# Second-layer nucleation behind a strong step barrier: a model of Pt on Pt(111) at 400 K

## Problem

Platinum is deposited on Pt(111) at $T=$ 400 K with a flux per site $F=$ 0.01 s⁻¹. The first layer grows as islands of number density $N=$ 10¹⁰ cm⁻². The surface is described by the following model, and all results are those of the model.

- The sites form a triangular lattice with an assumed neighbour distance $a=$ 0.28 nm.
- An adatom hops to each of its six neighbours at the rate $\nu=\nu_0e^{-E_D/k_BT}$, with an assumed barrier $E_D=$ 0.25 eV.
- A hop down across an island edge has the rate $\nu'=\nu e^{-E_S/k_BT}$, with an assumed extra barrier $E_S=$ 0.30 eV. No atom climbs up.
- The attempt frequency is assumed to be $\nu_0=k_B\Theta_D/h$, where $\Theta_D=$ 240 K is the Debye temperature of Pt (compiled value, Wikipedia).
- The critical nucleus is $i=1$: two adatoms that come within a distance $b$, assumed equal to $a$, form a dimer that neither moves nor breaks up.
- The islands are circular, start from zero radius at $t=0$, and form a regular triangular array.
- Atoms arrive independently, at random places and times, and none desorbs.

(a) Find the diffusion coefficient $D$, the descent rate $D'$ and the length $L=D/D'$.

(b) For an island of radius $R\ll L$, derive the rate of nucleation on its top and the critical radius $R_c$ at which the second layer appears.

(c) Evaluate $R_c$, the coverage and time at which it is reached, and the spread of the radii at nucleation.

(d) Check the premises of the derivation.

(e) In a made-up reading at the same $T$, $F$ and $N$, half of the islands carry a second layer at a radius of 12 nm. Which barrier does this reading determine, and what is its value?

## Solution

### (a) The rates

**1. The descent rate has the dimension of a velocity.** The area per site is $\Omega=\sqrt3\,a^2/2$. An adatom makes $6\nu$ uncorrelated hops of length $a$ per unit time, so $\langle r^2\rangle=6\nu a^2t$. The convention $\langle r^2\rangle=4Dt$ then gives $D=3\nu a^2/2$.

We give the rim the structure of a close-packed row: one edge site per length $a$, with two of its six hops leading down. If $n$ is the number of adatoms per unit area, an edge site is occupied with probability $n\Omega$. The descending current per unit length of rim is therefore $2\nu'n\Omega/a$. Writing this current as $D'n$ defines $D'$:

$$D'=\sqrt3\,a\nu',\qquad L=\frac{D}{D'}=\frac{\sqrt3}{2}\,a\,e^{E_S/k_BT}. \tag{1}$$

With $k_BT=$ 34.5 meV and $\nu_0=$ 5.00 × 10¹² s⁻¹, the data give:

| Quantity | Value |
|---|---|
| $\Omega$ | 0.0679 nm² |
| $\nu$ | 3.54 × 10⁹ s⁻¹ |
| $\nu'$ | 5.88 × 10⁵ s⁻¹ |
| $D$ | 4.16 × 10⁸ nm²/s |
| $D'$ | 2.85 × 10⁵ nm/s |
| $L$ | 1460 nm |

### (b) The critical radius

**2. The mean density supplies a residence time.** Until two atoms meet they move independently, so their mean density obeys a linear diffusion equation. We treat the top as a continuum, which takes $R\gg a$, and hold $R$ fixed during the stay of an atom. In the steady state

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)+\frac{F}{\Omega}=0,\qquad -D\frac{dn}{dr}\bigg|_{R}=D'n(R).$$

The solution that is regular at the centre is

$$n(r)=\frac{F}{\Omega}\left[\frac{R}{2D'}+\frac{R^2-r^2}{4D}\right]. \tag{2}$$

Atoms land on the top at the rate $\lambda=\pi R^2F/\Omega$. By Little's law, the mean number present in a steady state is the arrival rate times the mean residence time $\tau$. Integrating (2) over the disc gives

$$\tau=\frac1\lambda\int_0^R2\pi r\,n\,dr=\frac{R}{2D'}\left(1+\frac{R}{4L}\right)\simeq\frac{R}{2D'}\quad(R\ll L). \tag{3}$$

Equation (2) also gives $n(0)/n(R)=1+R/2L$, so for $R\ll L$ the density is flat. An atom is then equally likely to be anywhere on the top, and it leaves with the constant probability per unit time $2\pi RD'/\pi R^2=1/\tau$.

**3. Nucleation is counted atom by atom.** Take as a premise that two atoms present together meet before either descends; comment 8 examines it. Let $P_0$ and $P_1$ be the probabilities that no dimer has yet formed and that the top holds no atom or one atom. An arrival on an occupied top ends the process, so

$$\dot P_0=-\lambda P_0+\frac{P_1}{\tau},\qquad \dot P_1=\lambda P_0-\left(\lambda+\frac1\tau\right)P_1.$$

Solutions proportional to $e^{-st}$ require $s^2-(2\lambda+1/\tau)s+\lambda^2=0$. In terms of the mean occupation $x=\lambda\tau$, the roots are

$$s_\pm=\frac{1+2x\pm\sqrt{1+4x}}{2\tau}.$$

We take $x\ll1$. Then $s_+\simeq1/\tau$ describes a transient that lasts about one residence time. After it, the survival probability $P_0+P_1$ decays at the slow rate $s_-=\lambda^2\tau(1-2x+\dots)$. To leading order the nucleation rate per island is

$$\omega=\lambda^2\tau=\frac{\pi^2F^2R^5}{2D'\Omega^2}. \tag{4}$$

This is the arrival rate $\lambda$ times the probability $x$ that an atom is already waiting. No factor $1/2$ for pairs belongs in $\lambda^2\tau$, because each pair is counted once, when its later member lands.

**4. A rate becomes a radius through the growth law.** Each island of the array collects the deposit from an area $1/N$. This includes the atoms that land on its top, since before nucleation they descend and join the rim. Leaving the atoms in transit out of the mass balance, we have for the coverage

$$\theta=Ft=\pi R^2N,\qquad dt=\frac{2\pi NR}{F}\,dR. \tag{5}$$

If $\tau\ll t$, the island changes little during the transient of comment 3, and (4) holds at each instant with the current radius. The probability that an island still has no second layer is then $e^{-\Lambda}$, with

$$\Lambda=\int_0^t\omega\,dt=\frac{\pi^3FN}{D'\Omega^2}\int_0^RR_1^6\,dR_1=\frac{\pi^3FNR^7}{7D'\Omega^2}.$$

We define $R_c$ by $\Lambda=1$. The fraction $f$ of islands with a second layer and the critical radius are

$$f=1-e^{-(R/R_c)^7},\qquad \boxed{R_c=\left(\frac{7D'\Omega^2}{\pi^3FN}\right)^{1/7}} \tag{6}$$

Of the seven powers of $R$, four come from $\lambda^2$, one from $\tau$ and two from the elapsed time.

**5. The lattice unit is the square root of the site area.** Measure lengths in $\ell=\sqrt\Omega$. Then $\Omega=1$, $N$ is the number of islands per site, and $D$ and $D'$ are both rates. With $D'=D/L$, equation (6) becomes

$$R_c=\left(\frac{7D}{\pi^3FLN}\right)^{1/7}\quad\text{(lattice units)}. \tag{7}$$

If $a$ is chosen as the unit instead, a factor $\Omega^2=3/4$ stays under the root. Although $D$ appears in (7), it enters through the ratio $D/L=D'$. At fixed $D'$ and $N$, faster diffusion on the top leaves $R_c$ unchanged.

### (c) The numbers

**6. The units combine to a seventh power of length.** With $N=$ 1.00 × 10⁻⁴ nm⁻², the numerator in (6) is $7D'\Omega^2=$ 9200 nm⁵/s and the denominator is $\pi^3FN=$ 3.10 × 10⁻⁵ nm⁻² s⁻¹. Their ratio is 2.97 × 10⁸ nm⁷, so

$R_c=$ **16.2 nm**.

In lattice units, with $\ell=$ 0.261 nm, the inputs are $D=$ 6.13 × 10⁹ s⁻¹, $L=$ 5610 and $N=$ 6.79 × 10⁻⁶. Equation (7) gives $R_c=$ 62.3, which is the same length.

By (5), this radius is reached at the coverage $\theta_c=$ 0.0828 monolayer, at the time $t_c=$ 8.28 s. There atoms land on the top at the rate $\lambda=$ 122 s⁻¹ and stay for $\tau=$ 2.85 × 10⁻⁵ s, and the nucleation rate is $\omega=$ 0.423 s⁻¹. Doubling $F$ at fixed $N$ multiplies $R_c$ by $2^{-1/7}=$ 0.906.

**7. The critical radius is the scale of a distribution.** At $R=R_c$ the fraction of islands with a second layer is $1-1/e=$ 0.632. Inverting (6) gives the radius at which a fraction $f$ is reached:

$$R_f=R_c\left[-\ln(1-f)\right]^{1/7}. \tag{8}$$

| $f$ | $R_f$ in nm |
|---|---|
| 1/10 | 11.8 |
| 1/2 | 15.4 |
| 9/10 | 18.3 |

The mean radius at nucleation is $\int R\,df=\Gamma(8/7)\,R_c=$ 15.2 nm. All islands of the model have the same size at a given time, so this spread comes from the randomness of arrivals and departures.

### (d) The premises

**8. Meeting before descent puts a logarithm into the condition on $L$.** To assign a meeting time, we model the relative motion of two atoms as one walker with diffusion coefficient $2D$. It moves in a reflecting disc of radius $R$ with an absorbing circle of radius $b$ at the centre. Its mean time to absorption $w(r)$ obeys $2D\nabla^2w=-1$, with $w(b)=0$ and $w'(R)=0$. Hence

$$w(r)=\frac{1}{2D}\left[\frac{R^2}{2}\ln\frac rb-\frac{r^2-b^2}{4}\right].$$

This time is largest at $r=R$, where it lies below

$$\tau_e=\frac{R^2}{4D}\ln\frac Rb.$$

We adopt $1/\tau_e$ as a constant meeting rate. A pair is created at the rate $\lambda x$ and ends either by meeting, at the rate $1/\tau_e$, or by the descent of one partner, at the rate $2/\tau$. To leading order in $x$, the probability of finding a pair is therefore $P_2=\lambda x/(1/\tau_e+2/\tau)$, and the nucleation rate is

$$\frac{P_2}{\tau_e}=\frac{\lambda^2\tau}{1+g},\qquad g=\frac{2\tau_e}{\tau}=\frac RL\ln\frac Rb. \tag{9}$$

The premise of comment 3 thus reads $L\gg R\ln(R/b)$.

To find the effect on $R_c$, put $u=R/R_c$ and expand (9) to first order in $g$. The integrand of $\Lambda$ becomes $7u^6[1-(R_c/L)\,u\ln(uR_c/b)]$. Setting $\Lambda=1$ at $u=1+\delta$ gives

$$\delta=\frac{R_c}{8L}\left(\ln\frac{R_c}{b}-\frac18\right).$$

In this model of the encounter, the finite meeting time raises $R_c$ by 0.55 percent.

**9. Squaring the mean density overcounts the pairs.** Independent atoms have a Poisson distribution with mean $x$, and so form $x^2/2$ pairs on average. The pair probability of comment 8 can be written as

$$P_2=\frac{x^2}{2}\,\frac{g}{1+g}.$$

It is smaller because sticking removes a pair before descent would. A rate $x^2/2\tau_e$ built from the mean density (2) therefore exceeds (9) by the factor $1+1/g$, which is 23.2 at $R_c$.

**10. A nearly empty top means many trials.** The number of atoms that have landed on the top by the time it reaches radius $R$ is

$$M=\int_0^t\lambda\,dt=\frac{\pi^2NR^4}{2\Omega}.$$

Since $x=\pi FR^3/2D'\Omega$, equation (6) gives $Mx=7/4$ at $R_c$. The premise $x\ll1$ is thus equivalent to $M\gg1$ there, and the data give $M=$ 504.

The small parameters of the derivation, evaluated at $R_c$, are collected below.

| Premise | Parameter | Value |
|---|---|---|
| Continuum description | $a/R$ | 0.017 |
| Flat density | $R/L$ | 0.011 |
| Top mostly empty | $x$ | 0.0035 |
| Meeting before descent | $g$ | 0.045 |
| Slow growth | $\tau/t$ | 3.4 × 10⁻⁶ |

Each is below 1/20. The islands are also still separate: their centres are $(2/\sqrt3N)^{1/2}=$ 107 nm apart, which exceeds the diameter of 36.6 nm reached at $f=9/10$.

### (e) The reading

**11. The radius measures the whole barrier for descent.** Equations (6) and (8) with $f=1/2$, together with (1), give

$$D'=\frac{\pi^3FNR_{1/2}^7}{7\,\Omega^2\ln2},\qquad E_D+E_S=k_BT\ln\frac{\sqrt3\,a\nu_0}{D'}.$$

For $R_{1/2}=$ 12 nm the results are $D'=$ 4.97 × 10⁴ nm/s and $E_D+E_S=$ **0.610 eV**. The reading fixes this sum, given the assumed $a$ and $\nu_0$. Splitting it takes a separate value of $E_D$, and the assumed one leaves $E_S=$ 0.360 eV. With these values, $x=$ 0.0080 and $g=$ 0.0054 at the radius read, so both premises hold for the reading as well.

The second layer sets in steeply: whatever the barrier, $f$ rises from 1/10 to 9/10 while the radius grows by a factor of only 1.55. The figure shows $f(R)$ from (6) at $T=$ 400 K, $F=$ 0.01 s⁻¹ and $N=$ 10¹⁰ cm⁻², for the assumed $E_S=$ 0.30 eV and for the $E_S=$ 0.360 eV inferred from the reading. The higher barrier moves the point $f=1/2$ from 15.4 nm down to the 12 nm that was read.

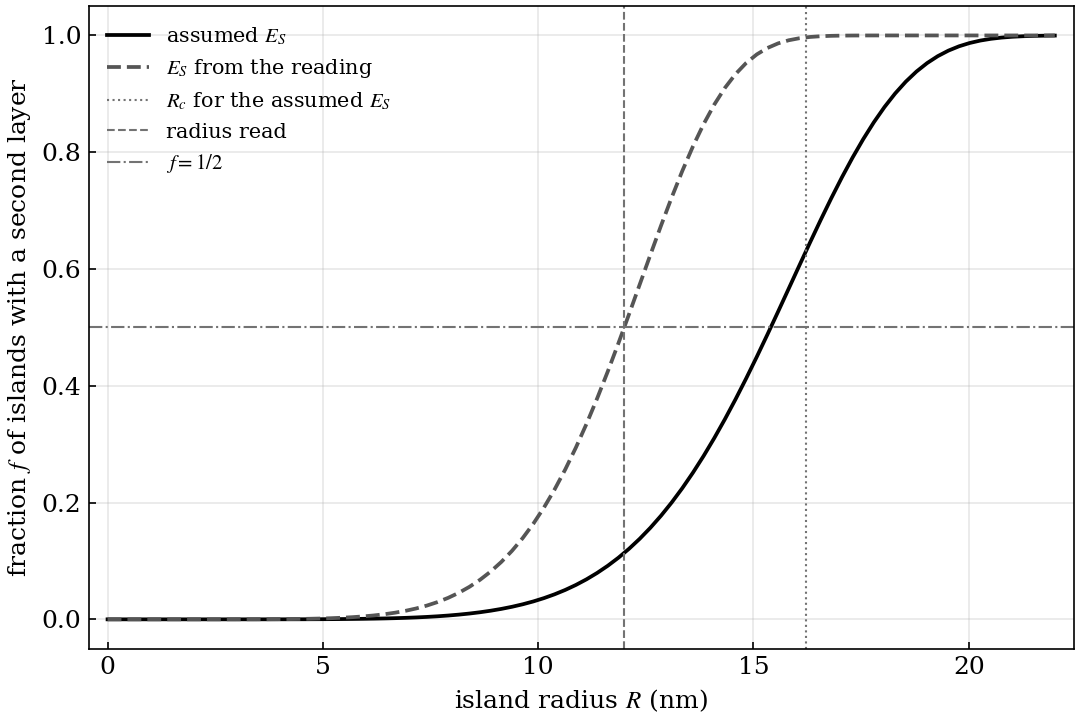

The seventh power sets the sensitivity. A radius read too large by a factor $q=$ 1.1 makes $D'$ too large by the factor $q^7=$ 1.95 and lowers the inferred barrier by $7k_BT\ln q=$ 23.0 meV.